INPUT OFFSET OF A LATCH PAIR FROM THRESHOLD AND CURRENT-FACTOR MISMATCH

1. Statement

Two n-channel transistors share a source node at ground, and each has gate width W and gate length L. Both are in saturation and follow the square law

Ii = (βi/2) (Gi − VTi)², i = 1, 2,

where Gi is the gate voltage, VTi the threshold voltage and βi the current factor. Let VT and β be the mean values of the pair. The mismatches are

ΔVT = VT1 − VT2, δ = (β1 − β2)/β.

The input offset VOS is the gate voltage difference G1 − G2 at which the two drain currents are equal while the pair operates at overdrive Vov. To first order in the mismatches,

VOS = ΔVT − (Vov/2) δ.

The area coefficients AVT and Aβ are defined through the pair differences:

Var(ΔVT) = AVT²/(WL), Var(δ) = Aβ²/(WL).

For independent ΔVT and δ, the variance of the input offset is

Var(VOS) = [AVT² + (Vov/2)² Aβ²]/(WL).

Since δ is a pure number, Aβ is a length and Vov Aβ has the unit of AVT, a voltage times a length.

In a cross-coupled latch, VOS is also the initial node difference that separates the two directions of regeneration, provided that the mean node voltage is held after firing. Section 4 proves this. Section 6 gives the changed coefficient for a latch whose nodes discharge freely.

2. The latch fired at 400 mV overdrive

Abrupt firing means here that the common source reaches ground before the node voltages change. The overdrive at the start is then the mean node voltage minus VT, and it is 400 mV.

The model pair has the assumed values AVT = 2.5 mV µm, Aβ = 1 % µm, W = 1 µm and L = 0.1 µm. The contributions to the standard deviation of the offset are:

Threshold mismatch: AVT/√(WL) = 7.91 mV
Current-factor mismatch: (Vov/2) Aβ/√(WL) = 6.32 mV
Both, added as squares: σ = 10.1 mV

The current factor supplies 39.0 % of the variance. The two contributions are equal at the overdrive

Vx = 2 AVT/Aβ,

which is 500 mV for this model. The latch fires below Vx, so threshold mismatch is the larger contribution.

Adding the two contributions as squares gives σ, which is plotted here against the overdrive together with each contribution, with AVT = 2.5 mV µm, Aβ = 1 % µm, W = 1 µm and L = 0.1 µm held fixed. The threshold contribution is constant, while the current-factor contribution rises in proportion to Vov and crosses it at Vx = 500 mV. Below the crossing σ flattens toward the threshold contribution, and above it σ approaches the current-factor line.

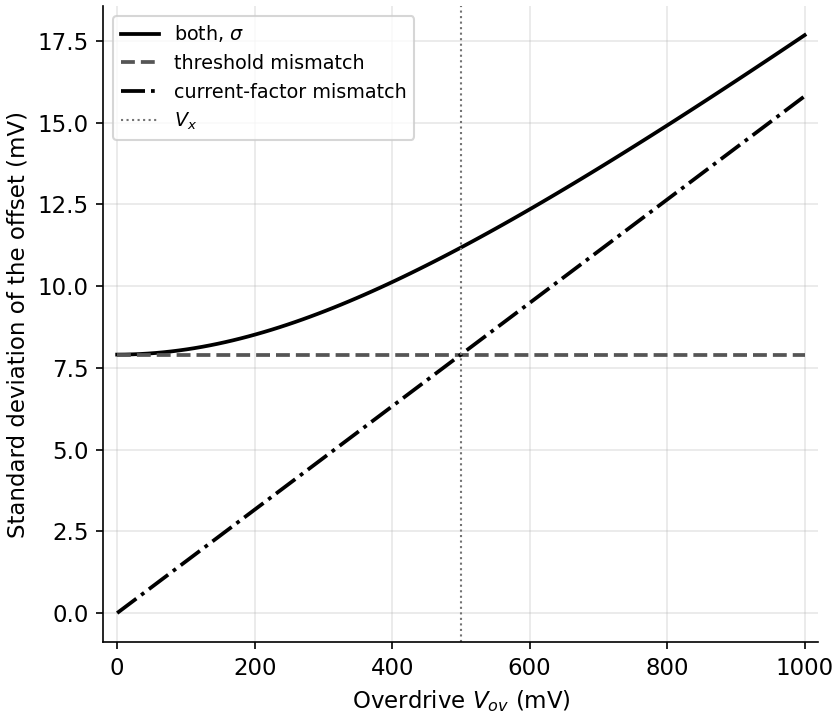

At fixed overdrive, the variance is inversely proportional to the gate area. A target standard deviation σt therefore requires

WL = [AVT² + (Vov/2)² Aβ²]/σt².

For an assumed target of 5 mV, the model needs a gate area of 0.410 µm² per transistor.

If ΔVT and δ are also Gaussian with zero mean, VOS is Gaussian with zero mean, because it is a linear combination of independent Gaussian variables. An initial difference vs > 0 is resolved in the wrong direction when VOS > vs. The probability of this event is

P = ½ erfc[vs/(√2 σ)].

For an assumed signal vs = 30 mV, the held latch of the model has P = 0.00152.

3. First derivation: inversion of the square law at equal currents

This route imposes the same drain current on both transistors and asks which gate voltages they need. No time dependence enters.

Step 1. Let both drain currents equal I. In saturation each gate lies above its threshold, so the positive root of the square law applies:

Gi = VTi + √(2I/βi).

Step 2. Subtract the two gate voltages:

G1 − G2 = ΔVT + √(2I/β1) − √(2I/β2).

The threshold difference appears here without any expansion.

Step 3. The definitions of β and δ give β1 = β(1 + δ/2) and β2 = β(1 − δ/2). Set Vov = √(2I/β), the overdrive that a transistor with the mean current factor needs for the current I. Then

G1 − G2 = ΔVT + Vov g(δ),
g(δ) = (1 + δ/2)^(−1/2) − (1 − δ/2)^(−1/2), |δ| < 2.

Step 4. Exchanging the sign of δ exchanges the two terms of g, so g is odd and its series has no even powers. The binomial series gives

g(δ) = −δ/2 − (5/64) δ³ + terms of fifth and higher order.

The first-order offset is therefore

VOS = ΔVT − (Vov/2) δ.

The sign agrees with the square law: at equal thresholds, the transistor with the larger current factor needs the lower gate voltage for the same current.

Step 5. The choice of Vov in step 3 does not affect this result. The mean of the two individual overdrives is

(Vov/2) [(1 + δ/2)^(−1/2) + (1 − δ/2)^(−1/2)] = Vov [1 + (3/32) δ² + terms of fourth and higher order].

It differs from Vov in second order. Since Vov multiplies δ in the offset, the replacement of one overdrive by the other changes VOS in third order.

Step 6. Take the variance of the linear combination:

Var(VOS) = Var(ΔVT) + (Vov/2)² Var(δ) − Vov Cov(ΔVT, δ).

The covariance of independent variables with finite variances is zero. Inserting the two area laws gives

Var(VOS) = [AVT² + (Vov/2)² Aβ²]/(WL),

which is the stated result.

A numerical average tests the expansion and the addition of variances together. Let ΔVT and δ be independent Gaussian variables with zero mean and the standard deviations of the model in section 2. The root mean square of the unexpanded offset ΔVT + Vov g(δ), with both variables integrated over eight standard deviations on either side, is 10.13 mV. The formula gives 10.12 mV.

4. Second derivation: the growing mode of the fired latch

This route does not impose equal currents. It follows the node voltages in time and finds the initial difference for which the regenerating component is absent.

Circuit. Transistor 1 has its drain on node 1 and its gate on node 2. Transistor 2 has its drain on node 2 and its gate on node 1. The node voltages are x1 and x2, and each node has the capacitance C to ground. At t = 0 the common source steps to ground, and two equal current sources begin to feed the nodes with

I0 = βVov²/2 each.

These sources hold the mean node voltage. The node equations are

C dx1/dt = I0 − I1, C dx2/dt = I0 − I2.

Step 1. Use the difference v = x2 − x1, which equals G1 − G2, and the mean overdrive u = (x1 + x2)/2 − VT. At the start, v = v0 and u = Vov. With the abbreviation p = v − ΔVT, the individual overdrives are

G1 − VT1 = u + p/2, G2 − VT2 = u − p/2.

Step 2. Insert these overdrives and the two current factors into the square law. The difference and the sum of the currents are

I1 − I2 = βup + (βδ/2)(u² + p²/4),
I1 + I2 = β(u² + p²/4 + δup/2).

Both expressions follow by multiplication, without an approximation beyond the square law.

Step 3. Find the motion of the mean. Write u = Vov + m, so that m = 0 at the start. Adding the node equations gives

2C dm/dt = 2I0 − (I1 + I2) = β[Vov² − (Vov + m)² − p²/4 − δup/2].

Treat v0, ΔVT and δ as small quantities of first order and consider a fixed time interval after firing. The terms p² and δp are of second order. The first-order part of m obeys

C dm/dt = −βVov m, m(0) = 0,

and its solution is m = 0. To first order the overdrive therefore stays at Vov.

Step 4. Find the motion of the difference. Subtracting the node equations gives C dv/dt = I1 − I2. With u = Vov, and with terms up to first order retained,

C dv/dt = βVov [v − ΔVT + (Vov/2) δ].

Define the time constant τ = C/(βVov). The solution with v(0) = v0 is

v(t) = V* + (v0 − V*) exp(t/τ), V* = ΔVT − (Vov/2) δ.

Step 5. Read off the offset. The coefficient of the growing exponential is v0 − V*. For v0 > V* the difference v rises, and for v0 < V* it falls. At v0 = V* the growing component is absent. The separating input is thus

VOS = ΔVT − (Vov/2) δ.

The capacitance and the time constant do not appear in it.

Step 6. Obtain the variance from characteristic functions. For a random variable X let φX(q) be the mean of exp(iqX). If X has a finite variance, the second derivative of ln φX at q = 0 equals −Var(X). Independence of ΔVT and δ makes the characteristic function of VOS a product:

φVOS(q) = φΔVT(q) φδ(−qVov/2).

The logarithm turns the product into a sum. Two derivatives at q = 0 then give

Var(VOS) = Var(ΔVT) + (Vov/2)² Var(δ).

The minus sign in the argument of φδ disappears because two derivatives produce the square of −Vov/2. With the area laws,

Var(VOS) = [AVT² + (Vov/2)² Aβ²]/(WL),

in agreement with the first derivation.

A single pair tests the sign and the factor. Assume ΔVT = 8 mV and δ = 3 %. The linear formula gives VOS = 2 mV. Solving I1 = I2 numerically with the full current expressions, at the fixed mean overdrive u = Vov, gives 2.00 mV. In this pair the higher threshold of transistor 1 is partly compensated by its larger current factor.

5. What each route assumes

Premises of both routes

- Both transistors obey the square law in saturation, and the drain current does not depend on the drain voltage.
- The relative difference δ is small enough for the first-order offset to be used. The variance formula is the variance of this first-order offset.
- The mismatches have finite variances that follow the stated area laws.
- Vov is the same fixed number for all pairs over which the variance is taken.

Neither variance derivation needs a Gaussian distribution. The Gaussian premise enters in the error probability of section 2 and in the numerical average of section 3.

Premises of the first route

- The offset is defined by equal drain currents. The route needs no statement about capacitances, loads or the time after firing.
- The threshold difference need not be small for the expansion, as long as both transistors remain in saturation.
- The addition of variances requires zero covariance. Independence is sufficient for this. If the covariance is not zero, the term −Vov Cov(ΔVT, δ) from step 6 is retained.

Premises of the second route

- The offset is defined by the direction of regeneration. The two node capacitances are equal and constant, and the two feeding currents are equal.
- The source step is complete before the node voltages move, and it couples no differential charge onto the nodes.
- The feeding currents hold the mean overdrive at Vov to first order.
- The initial difference and the threshold difference are small compared with Vov, as the linear equation of motion requires.
- Saturation requires each drain voltage to exceed the corresponding gate voltage minus threshold. For the cross-coupled nodes this means −VT2 < v < VT1. With positive thresholds, the interval contains v = 0.
- The factorization of the characteristic function uses independence of ΔVT and δ, which is a stronger premise than zero covariance.

The first route thus establishes the offset of the pair as a current comparator. The second establishes that the same voltage is the decision threshold of a latch with a held mean voltage.

6. The latch with freely discharging nodes

The held mean voltage is a premise that affects the coefficient of δ. Remove the feeding currents by setting I0 = 0, and keep the other premises of the second route. The current sum of section 4 then gives, to first order,

C du/dt = −βu²/2, u(0) = Vov,

with the solution

u(t) = Vov/[1 + t/(2τ)], τ = C/(βVov).

The overdrive now falls while the difference develops. The current difference gives

C dv/dt = βu [v − ΔVT + (u/2) δ].

Dividing this equation by the one for u yields a linear equation for p = v − ΔVT as a function of u:

dp/du = −2p/u − δ.

Multiplication by u² turns it into d(u²p)/du = −δu². Integration gives

p = −uδ/3 + K/u²,

where K is a constant. The initial condition fixes K = Vov² [v0 − ΔVT + (Vov/3) δ]. As a function of time,

v(t) = ΔVT − (u/3) δ + [v0 − ΔVT + (Vov/3) δ] [1 + t/(2τ)]².

The growing component is absent when

v0 = ΔVT − (Vov/3) δ.

This is the decision threshold of the freely discharging latch, and its variance for independent mismatches is

[AVT² + (Vov/3)² Aβ²]/(WL).

The current-factor term has the coefficient 1/3 in place of 1/2 because the fall of u reduces the later contribution of δ relative to that of ΔVT. For the model of section 2, the standard deviation is 8.96 mV, compared with 10.1 mV for the held latch.

At the instant of firing, equal drain currents still require v0 = ΔVT − (Vov/2) δ in both circuits. In the freely discharging latch, this initial balance does not persist: as u falls, the voltage difference that balances the currents moves toward ΔVT. The formula with Vov/2 therefore gives the current-balance offset at the firing overdrive, and it gives the decision threshold when that overdrive is held.